Artificial roughness of cell-removal Monte Carlo: solution key

PROBLEM

A feature-scale simulation etches the floor of a silicon trench to a nominal depth of 10000 nm. The floor consists of independent columns of cells of height a = 5 nm. Each column receives effective hits as a Poisson process of rate ν and loses one cell after every m hits, m being an integer. Each column also starts at its own offset h₀, drawn from a normal distribution of mean zero and rms value s₀, independently of the hits.

Three separately seeded runs, each with M = 10000 columns and newly drawn offsets, gave the following data. They were made for this exercise. D is the mean depth over the columns, rounded to 1 nm. σ is the rms roughness (sample variance with divisor M − 1), rounded to 0.1 nm.

Run 1: t = 20 s, D = 998 nm, σ = 32.2 nm
Run 2: t = 100 s, D = 4998 nm, σ = 59.1 nm
Run 3: t = 200 s, D = 9998 nm, σ = 81.9 nm

Infer m, s₀ and ν with their standard errors from runs 1 and 3. Test the result on run 2, and find the artificial part of the roughness.

SOLUTION

(a) Roughness law

Let K be the number of hits on a column, with mean and variance μ = νt. After N lost cells a remainder r of hits is left over:

K = mN + r, 0 ≤ r ≤ m − 1.

With ω = exp(2πi/m), the probability of a remainder r is

P(r) = (1/m) Σⱼ ω^(−jr) exp[μ(ω^j − 1)], j = 0, …, m − 1.

The term j = 0 equals 1/m. For m > 1 every other exponential has a modulus of at most exp{−μ[1 − cos(2π/m)]}. The premises

μ ≥ 1 and m²μ exp{−μ[1 − cos(2π/m)]} ≪ 1

therefore allow r to be taken as uniform, with mean (m − 1)/2 and variance (m² − 1)/12. For m = 1 the remainder is zero and no premise is needed.

The Poisson probabilities obey k p(k) = μ p(k − 1), so

Cov(K, r) = μ[⟨r(K + 1)⟩ − ⟨r(K)⟩].

Both averages equal (m − 1)/2 under these premises, and the covariance vanishes. Hence

⟨N⟩ = [μ − (m − 1)/2]/m
Var N = [μ + (m² − 1)/12]/m².

The depth of a column is h₀ + aN. Its mean is D = a⟨N⟩, which gives μ = mD/a + (m − 1)/2. Inserting this in σ² = s₀² + a² Var N yields

σ² = s₀² + aD/m + a²C, C = (m − 1)(m + 7)/(12m²).

For s₀ = 0 and D/a ≫ (m − 1)(m + 7)/(12m), this reduces to σ ≈ √(aD/m).

(b) Hits per cell

Write Y = σ² for each run. The terms s₀² and a²C do not depend on depth and cancel in a difference:

m = a(D₃ − D₁)/(Y₃ − Y₁) = 7.94.

(c) Errors in the data

For normally distributed column depths, (M − 1)Y divided by the true variance follows a chi-squared distribution with M − 1 degrees of freedom, whose variance is 2(M − 1). The sampling variance of Y is therefore 2Y²/(M − 1), with the measured Y put in place of the true variance.

A rounding error spread uniformly over a step w has variance w²/12. Since dY = 2σ dσ, rounding of σ adds 4Y w²/12. With w = 0.1 nm for σ and w′ = 1 nm for D,

u(Y)² = 2Y²/(M − 1) + Y w²/3
u(D)² = Y/M + w′²/12.

The runs are independent, and the sample mean and sample variance of normal data are independent too. Sampling and rounding errors are taken as independent. To first order in the errors,

[u(m)/m]² = [u(Y₁)² + u(Y₃)²]/(Y₃ − Y₁)² + [u(D₁)² + u(D₃)²]/(D₃ − D₁)².

The numbers are u(Y₁) = 14.8 nm², u(Y₃) = 95.0 nm² and u(m) = 0.13. The error of Y₃ is the largest contribution.

The interval m ± 3u(m) runs from 7.53 to 8.34 and contains a single integer.

Answer: m = 8.

(d) Starting roughness and hit rate

From here on m is fixed at this integer. Run 1 has the smallest u(Y) and is used for s₀:

s₀² = Y₁ − aD₁/m − a²C
u(s₀) = √[u(Y₁)² + (a/m)² u(D₁)²]/(2s₀).

Answer: s₀ = 20.2 nm with standard error 0.37 nm.

The hit rate follows from the mean depth of run 3:

ν = [mD₃/a + (m − 1)/2]/t₃
u(ν) = m u(D₃)/(a t₃).

Answer: ν = 80.001 hits per second and column, with standard error 0.007 per second.

For run 1, which has the smallest μ, μ is 1600 and the left side of the second premise in (a) is 3 × 10⁻¹⁹⁹. Both premises are met.

(e) Test on run 2

The mean depth predicted from ν is

a[νt₂ − (m − 1)/2]/m = 4997.9 nm.

It differs from the reading of 4998 nm by less than u(D₂) = 0.66 nm.

The predicted variance is Y₁ + a(D₂ − D₁)/m, which gives σ = 59.5 nm against the reading of 59.1 nm. The difference between the measured and predicted variances has the standard error

√{u(Y₁)² + u(Y₂)² + (a/m)²[u(D₁)² + u(D₂)²]} = 51.7 nm².

The difference itself is −44.0 nm², smaller in magnitude than one standard error. Run 2 agrees with the inferred parameters.

(f) Artificial roughness

At the nominal depth of 10000 nm, the hit statistics alone give

√(aD/m) = 79.1 nm.

Including a²C, they supply a fraction 0.939 of the total variance s₀² + aD/m + a²C. The starting offsets supply the rest.

The plot below shows the roughness law against mean depth for a = 5 nm, m = 8 and s₀ = 20.2 nm, together with the three runs and the separate contributions √(aD/m) and s₀. These two contributions are equal at a depth of 655 nm. At smaller depths the full curve levels off towards s₀, and at larger depths it approaches the square-root law of the hit statistics.

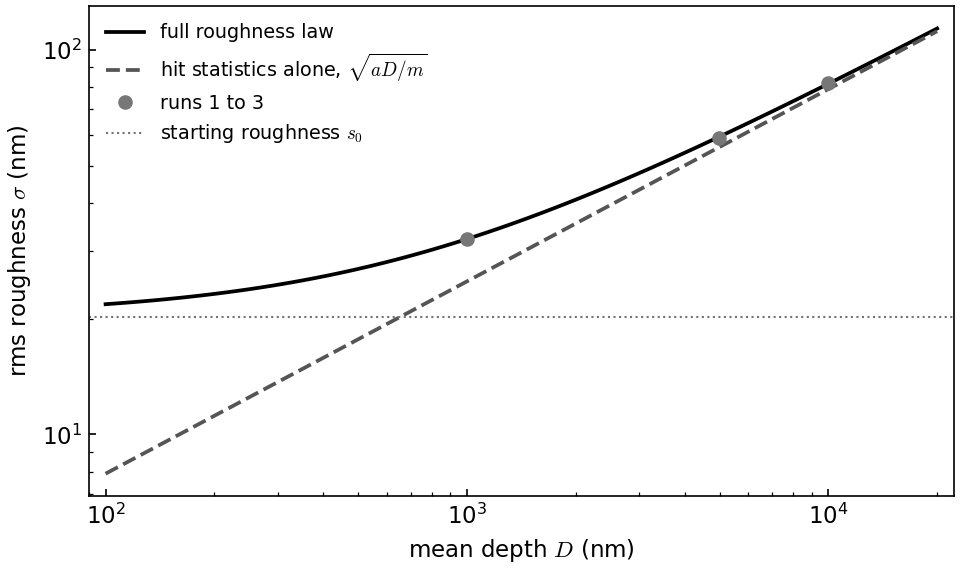

The leading term aD/m contains a and m through the ratio a/m, the mean thickness removed per hit. Halving the cell height and m together, with m even, leaves this term unchanged at a given depth. Halving the cell height at fixed m divides the corresponding rms roughness by √2.